\section*{Distribution of one-probabilities at SRAM power-up}

An SRAM cell that is powered up without being written settles in one of its two states, 0 or 1. The \emph{one-probability} $p$ of a cell is the probability that this state is 1 when the power-up is repeated under the same conditions. Each cell has its own $p$, so an array is described by the distribution function
\begin{equation}
F(x)=\Pr(p\le x),
\label{eq:def}
\end{equation}
where the probability is taken over the cells. We derive $F$ from a threshold model, obtain from it the fraction of unstable cells, and evaluate the results for a cold model array.

\subsection*{Conventions and premises}

The standard normal density and distribution function are
\begin{equation}
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(t)\,dt .
\label{eq:phi}
\end{equation}
Since $\varphi$ is positive, $\Phi$ increases strictly from 0 to 1 and has an increasing inverse $\Phi^{-1}$ on the interval $(0,1)$. Since $\varphi$ is even,
\begin{equation}
\Phi(-z)=1-\Phi(z),\qquad \Phi^{-1}(1-x)=-\Phi^{-1}(x).
\label{eq:sym}
\end{equation}
Angle brackets denote an average over the cells, and an overbar denotes an average over the noise. The threshold model has three premises.

\begin{enumerate}
\item[P1.] \emph{Decision.} A cell powers up to 1 when $m+n>0$ and to 0 otherwise. The mismatch $m$ and the noise $n$ are voltages, and a positive $m$ favours the state 1.
\item[P2.] \emph{Mismatch.} The value of $m$ is fixed for each cell. The values of different cells are independent draws from a normal distribution with mean $u$ and standard deviation $S_m>0$.
\item[P3.] \emph{Noise.} The value of $n$ is drawn afresh for each cell at each power-up, independently of the mismatches and of the other noise values. It is normal with mean zero and a standard deviation $S_n>0$ that is the same for all cells.
\end{enumerate}

\subsection*{Step 1: the noise of a linear latch}

To connect $S_n$ with the temperature $T$ we use a model latch that obeys P1 and P3. Its two storage nodes each have a capacitance $C$ to ground, and $v$ is the difference of their voltages. From the time $t=0$ the cross-coupled inverters are taken to act as a constant regenerative conductance $g>0$. Their imbalance is a constant current, which we write as $gm$; this defines $m$. With a differential noise current $i(t)$, the charge balance is
\begin{equation}
C\,\frac{dv}{dt}=g\,(v+m)+i(t).
\label{eq:latch}
\end{equation}
The outcome is defined to be 1 when $v$ runs away to positive values.

Each node is assumed to start with an independent, zero-mean normal voltage fluctuation of the equipartition variance $k_BT/C$, where $k_B$ is the Boltzmann constant. Each node is also assumed to receive its own zero-mean, normal white noise current with autocorrelation $2\Gamma k_BTg\,\delta(t-t')$, independent of the initial voltages and drawn anew at each power-up. The dimensionless factor $\Gamma$ measures this current noise in units of the Johnson--Nyquist noise of a conductance $g$. Variances add in the difference of two independent quantities, so
\begin{equation}
\overline{v(0)^2}=\frac{2k_BT}{C},\qquad
\overline{i(t)\,i(t')}=4\Gamma k_BTg\,\delta(t-t').
\label{eq:sources}
\end{equation}

Put $\tau=C/g$. Multiplying Eq.~\eqref{eq:latch} by $e^{-t/\tau}/C$ turns it into $d[(v+m)e^{-t/\tau}]/dt=e^{-t/\tau}i/C$, and integration gives
\begin{equation}
v(t)+m=e^{t/\tau}\,[\,m+n(t)\,],\qquad
n(t)=v(0)+\frac{1}{C}\int_0^t e^{-s/\tau}\,i(s)\,ds .
\label{eq:solution}
\end{equation}
The quantity $n(t)$ is a linear combination of zero-mean normal variables and is therefore normal with mean zero. In its variance the delta function of Eq.~\eqref{eq:sources} removes one of the two time integrals:
\begin{equation}
\overline{n(t)^2}=\frac{2k_BT}{C}+\frac{4\Gamma k_BTg}{C^2}\int_0^t e^{-2s/\tau}\,ds
=\frac{2k_BT}{C}\left[1+\Gamma\left(1-e^{-2t/\tau}\right)\right].
\label{eq:var}
\end{equation}
The contribution from times later than $t$ has a variance proportional to $e^{-2t/\tau}$, so $n(t)$ converges to a limit $n$. By Eq.~\eqref{eq:solution}, $v$ then runs away with the sign of $m+n$, which is P1. The limit $n$ obeys P3 with
\begin{equation}
S_n=\sqrt{\frac{2(1+\Gamma)\,k_BT}{C}} .
\label{eq:Sn}
\end{equation}
The conductance $g$ has cancelled, and at fixed $C$ and $\Gamma$ the noise deviation is proportional to $\sqrt{T}$.

\subsection*{Step 2: the one-probability of a single cell}

Hold $m$ fixed. By P1 the cell powers up to 1 when $n>-m$. By P3 the variable $n/S_n$ is standard normal, whatever the value of $m$. With Eq.~\eqref{eq:sym} we get
\begin{equation}
p(m)=\Pr\!\left(\frac{n}{S_n}>-\frac{m}{S_n}\right)
=1-\Phi\!\left(-\frac{m}{S_n}\right)
=\Phi\!\left(\frac{m}{S_n}\right).
\label{eq:p}
\end{equation}
The tie $m+n=0$ has probability zero, so its assignment to the state 0 does not affect $p$. Successive power-ups of the cell are independent trials with this same probability. By the law of large numbers, the relative frequency of ones tends to $p(m)$ as the number of power-ups grows.

\subsection*{Step 3: the distribution over the cells}

Now let $m$ vary from cell to cell, and fix $x$ with $0<x<1$. Applying the increasing function $\Phi^{-1}$ to both sides of an inequality preserves it, and so does multiplication by $S_n>0$. Hence
\begin{equation}
p(m)\le x
\iff \frac{m}{S_n}\le\Phi^{-1}(x)
\iff m\le S_n\,\Phi^{-1}(x).
\label{eq:equiv}
\end{equation}
A condition on the one-probability has thus become a threshold on the mismatch. By P2 the variable $(m-u)/S_m$ is standard normal, so $\Pr(m\le m_0)=\Phi\big((m_0-u)/S_m\big)$ for any threshold $m_0$. Inserting $m_0=S_n\Phi^{-1}(x)$ gives the main result:
\begin{equation}
\boxed{\,F(x)=\Phi\!\left(\frac{S_n\,\Phi^{-1}(x)-u}{S_m}\right)\,},\qquad 0<x<1 .
\label{eq:main}
\end{equation}
It holds under P1--P3 for any real $u$ and any positive $S_m$ and $S_n$; the latch of Step~1 serves to supply a value of $S_n$. As $x$ tends to 0 or 1, $\Phi^{-1}(x)$ tends to $-\infty$ or $+\infty$ and $F$ tends to 0 or 1. No weight therefore sits at the end points themselves.

In an array of $N$ cells, let $F_N(x)$ be the fraction with $p\le x$. By P2 each cell meets this condition independently with probability $F(x)$, so the number of such cells is binomial. The mean and variance of the fraction are then
\begin{equation}
\mathrm{E}\,[F_N(x)]=F(x),\qquad
\mathrm{Var}\,[F_N(x)]=\frac{F(x)\,[1-F(x)]}{N}.
\label{eq:finite}
\end{equation}
Equation~\eqref{eq:main} is thus the expected fraction of cells whose one-probability is at most $x$, and the fraction in a given array converges to it as $N$ grows.

\subsection*{Step 4: parameters and shape}

Introduce the noise ratio $\lambda$, the reduced bias $b$ and the transformed variable $z$:
\begin{equation}
\lambda=\frac{S_n}{S_m},\qquad b=\frac{u}{S_m},\qquad z=\Phi^{-1}(x).
\label{eq:reduced}
\end{equation}
Equation~\eqref{eq:main} becomes $F=\Phi(\lambda z-b)$, or
\begin{equation}
\Phi^{-1}\big(F(x)\big)=\lambda\,\Phi^{-1}(x)-b .
\label{eq:line}
\end{equation}
In these coordinates the distribution is a straight line of slope $\lambda$ and intercept $-b$. Multiplying $u$, $S_m$ and $S_n$ by a common positive factor leaves the line unchanged, so the one-probabilities determine the two ratios and leave the voltage scale undetermined. Setting $F=1/2$ gives $z=b/\lambda$, so the median one-probability is $\Phi(u/S_n)$.

The density $f=dF/dx$ follows from the chain rule. Differentiating $x=\Phi(z)$ gives $dz/dx=1/\varphi(z)$, and so
\begin{equation}
f(x)=\frac{\lambda\,\varphi(\lambda z-b)}{\varphi(z)}
=\lambda\exp\!\left[\frac{(1-\lambda^2)z^2+2\lambda bz-b^2}{2}\right].
\label{eq:density}
\end{equation}
For $\lambda\ne1$ the exponent is a parabola in $z$ with its vertex at $z_*=-\lambda b/(1-\lambda^2)$. If $\lambda<1$, the parabola opens upward: the density has a single minimum at $x=\Phi(z_*)$ and diverges at both ends of the interval. These divergences are integrable, because $F$ has finite limits there. If $\lambda>1$, the parabola opens downward, and the density has a single maximum and vanishes at both ends. For $\lambda=1$ and $b=0$ the exponent is zero and the distribution is uniform.

\subsection*{Step 5: unstable cells and the effect of reducing the noise}

Choose a tolerance $\varepsilon$ with $0<\varepsilon<1/2$. We call a cell a stable 0 if $p\le\varepsilon$, a stable 1 if $p>1-\varepsilon$, and unstable otherwise. With $z_\varepsilon=\Phi^{-1}(1-\varepsilon)>0$, Eqs.~\eqref{eq:sym} and \eqref{eq:main} give the unstable fraction
\begin{equation}
U=F(1-\varepsilon)-F(\varepsilon)
=\Phi(\lambda z_\varepsilon-b)-\Phi(-\lambda z_\varepsilon-b).
\label{eq:U}
\end{equation}
By Eq.~\eqref{eq:equiv}, these are the cells whose mismatch lies in the window between $-S_nz_\varepsilon$ and $S_nz_\varepsilon$. The window narrows as $S_n$ falls, so $U$ decreases with the noise at fixed $u$ and $S_m$.

To find the rate of this decrease, write $U$ as the integral of $\varphi(t-b)$ over $|t|<\lambda z_\varepsilon$ and expand the integrand about $t=0$. The odd powers integrate to zero, and $\varphi''(b)=(b^2-1)\varphi(b)$, which leaves
\begin{equation}
U=2\lambda z_\varepsilon\,\varphi(b)\left[1+\frac{b^2-1}{6}\,(\lambda z_\varepsilon)^2+O\big((\lambda z_\varepsilon)^4\big)\right].
\label{eq:Useries}
\end{equation}
To leading order in $\lambda z_\varepsilon$ the unstable fraction is proportional to $S_n$. For the latch of Step~1 with fixed $u$, $S_m$, $C$ and $\Gamma$, it is then proportional to $\sqrt{T}$ in the same order.

The response of the whole distribution is given by
\begin{equation}
\frac{\partial F}{\partial\lambda}=z\,\varphi(\lambda z-b),
\label{eq:dF}
\end{equation}
which has the sign of $x-1/2$. Reducing the noise therefore raises $F$ below $x=1/2$ and lowers it above, moving weight toward both ends. The value $F(1/2)=\Phi(-b)$ stays fixed, since it is the fraction of cells with $m\le0$. As $\lambda\to0$, $F(x)$ tends to $\Phi(-b)$ for every $x$ in $(0,1)$, so the limiting distribution has weight $\Phi(-b)$ at $p=0$ and weight $\Phi(b)$ at $p=1$.

\subsection*{Step 6: the fraction of ones and the repeatability}

The expected fraction of ones in a single power-up is $\langle p\rangle$, the probability that $m+n>0$ when both terms are random. The sum of these independent normal variables is normal with mean $u$ and variance $S^2=S_m^2+S_n^2$. Hence
\begin{equation}
\langle p\rangle=\left\langle\Phi\!\left(\frac{m}{S_n}\right)\right\rangle=\Phi(h),\qquad
h=\frac{u}{S}=\frac{b}{\sqrt{1+\lambda^2}} .
\label{eq:mean}
\end{equation}

Two power-ups of one cell under the same conditions give different bits with probability $p(1-p)+(1-p)p$. The expected fraction of differing bits between two readings of the array is therefore
\begin{equation}
D=2\langle p(1-p)\rangle=2\Phi(h)-2\langle p^2\rangle .
\label{eq:Ddef}
\end{equation}
To find $\langle p^2\rangle$, write $m=u+S_m\xi$ with $\xi$ standard normal and differentiate with respect to $u$. The derivative of $p^2$ is bounded, so it may be taken inside the average. Returning to the variable $m$, we have
\begin{equation}
\frac{\partial\langle p^2\rangle}{\partial u}
=2\int_{-\infty}^{\infty}\Phi\!\left(\frac{m}{S_n}\right)
\frac{1}{S_n}\varphi\!\left(\frac{m}{S_n}\right)
\frac{1}{S_m}\varphi\!\left(\frac{m-u}{S_m}\right)dm .
\label{eq:dp2}
\end{equation}
Completing the square in $m$ combines the two densities into one:
\begin{equation}
\frac{1}{S_n}\varphi\!\left(\frac{m}{S_n}\right)\frac{1}{S_m}\varphi\!\left(\frac{m-u}{S_m}\right)
=\frac{\varphi(h)}{S}\,\frac{1}{S'}\varphi\!\left(\frac{m-u'}{S'}\right),
\label{eq:product}
\end{equation}
with $u'=uS_n^2/S^2$ and $S'=S_mS_n/S$. The remaining integral is the average of Eq.~\eqref{eq:mean} with $u'$ and $S'$ in place of $u$ and $S_m$. Its value is $\Phi(ah)$, because
\begin{equation}
\frac{u'}{\sqrt{S'^2+S_n^2}}=ah,\qquad
a=\frac{S_n}{\sqrt{2S_m^2+S_n^2}}=\frac{\lambda}{\sqrt{2+\lambda^2}} .
\label{eq:a}
\end{equation}
At fixed $S_m$ and $S_n$ we have $du=S\,dh$, so $\partial\langle p^2\rangle/\partial h=2\varphi(h)\Phi(ah)$. Equation~\eqref{eq:Ddef} then gives
\begin{equation}
\frac{\partial D}{\partial h}=-2\varphi(h)\,[\,2\Phi(ah)-1\,].
\label{eq:dD}
\end{equation}
As $h\to\infty$, $p$ tends to 1 at every $\xi$, and $D$ tends to zero by dominated convergence. Integrating from that limit yields
\begin{equation}
D=2\int_h^{\infty}\varphi(t)\,[\,2\Phi(at)-1\,]\,dt .
\label{eq:D}
\end{equation}

The derivative in Eq.~\eqref{eq:dD} has the sign of $-h$, so $D$ is largest for an unbiased array, $h=0$. There the integral in Eq.~\eqref{eq:D} is the probability that two independent standard normal variables $(t,\eta)$ fall in the wedge $|\eta|<at$. Their joint density is rotationally symmetric and the wedge has the opening angle $2\arctan a$, so this probability is $(\arctan a)/\pi$. It follows that
\begin{equation}
D\le\frac{2}{\pi}\arctan a ,
\label{eq:bound}
\end{equation}
with equality at $u=0$.

\subsection*{Numerical illustration: an array at 233 K}

Take an array of $N=65536$ cells at 233~K, with 300~K as the reference temperature, and the tolerance $\varepsilon=0.01$. The assumed parameters of the model are a mean mismatch $u=3$~mV, a mismatch deviation $S_m=30$~mV, a node capacitance $C=1$~fF and a noise factor $\Gamma=1$. The mismatch of each cell, $C$ and $\Gamma$ are assumed to be the same at both temperatures. All the results below belong to this model array.

Equation~\eqref{eq:Sn} gives $S_n=4.07$~mV at the reference temperature and the reduced value $S_n=3.59$~mV in the cold array. The noise ratio falls from $\lambda=0.136$ to $\lambda=0.120$, while the reduced bias stays at $b=0.10$. Both ratios are below 1, so the density has a single minimum and diverges at both ends. Equation~\eqref{eq:main} gives the following fractions of cells with $p\le x$.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ & $\Phi^{-1}(x)$ & $F(x)$ at 233 K (\%) & $F(x)$ at 300 K (\%) \\
\hline
0.01 & $-2.326$ & 35.3 & 33.9 \\
0.1 & $-1.282$ & 40.0 & 39.2 \\
$1/2$ & $0$ & 46.0 & 46.0 \\
0.9 & $1.282$ & 52.1 & 52.9 \\
0.99 & $2.326$ & 57.1 & 58.5 \\
\hline
\end{tabular}
\end{center}

At 233~K, 35.3\% of the cells are stable zeros and 42.9\% are stable ones. The unstable cells are those with a mismatch within 8.34~mV of zero, and by Eq.~\eqref{eq:U} they make up 21.8\% of the array. The binomial argument of Eq.~\eqref{eq:finite} applies to this fraction too, and gives a standard deviation $\sqrt{U(1-U)/N}$ of 0.16 percentage points from array to array.

The plot below shows $F(x)$ from Eq.~\eqref{eq:main} for the model array at both temperatures and, for comparison, for the larger noise ratios $\lambda=1$ and $\lambda=2$, all at $b=0.10$. The two curves of the model array lie close together and are nearly flat except at the ends, where most of the cells are concentrated, whereas the distribution is almost uniform for $\lambda=1$ and gathers near the middle for $\lambda=2$. All the curves cross at $x=1/2$, and reducing the noise flattens them toward the value there, $\Phi(-b)=46.0\%$.

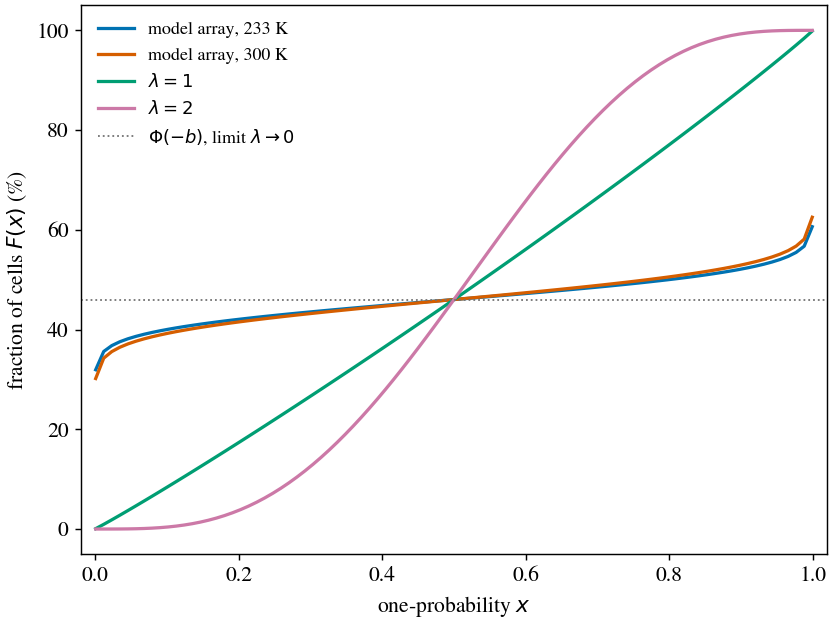

At 300~K the unstable fraction is 24.7\%, so cooling multiplies it by 0.884. The leading term of Eq.~\eqref{eq:Useries} predicts the square root of the temperature ratio, 0.881, which agrees with this factor to within one percent.

By Eq.~\eqref{eq:D}, two power-ups at 233~K differ on average in 5.32\% of their bits, below the bound of 5.35\% from Eq.~\eqref{eq:bound}; two power-ups at 300~K differ in 6.03\%. The expected fraction of ones, Eq.~\eqref{eq:mean}, is 53.955\% in the cold array and 53.947\% at the reference temperature. Cooling the model array thus removes 12\% of the disagreement between readings and changes its fraction of ones by less than a hundredth of a percentage point.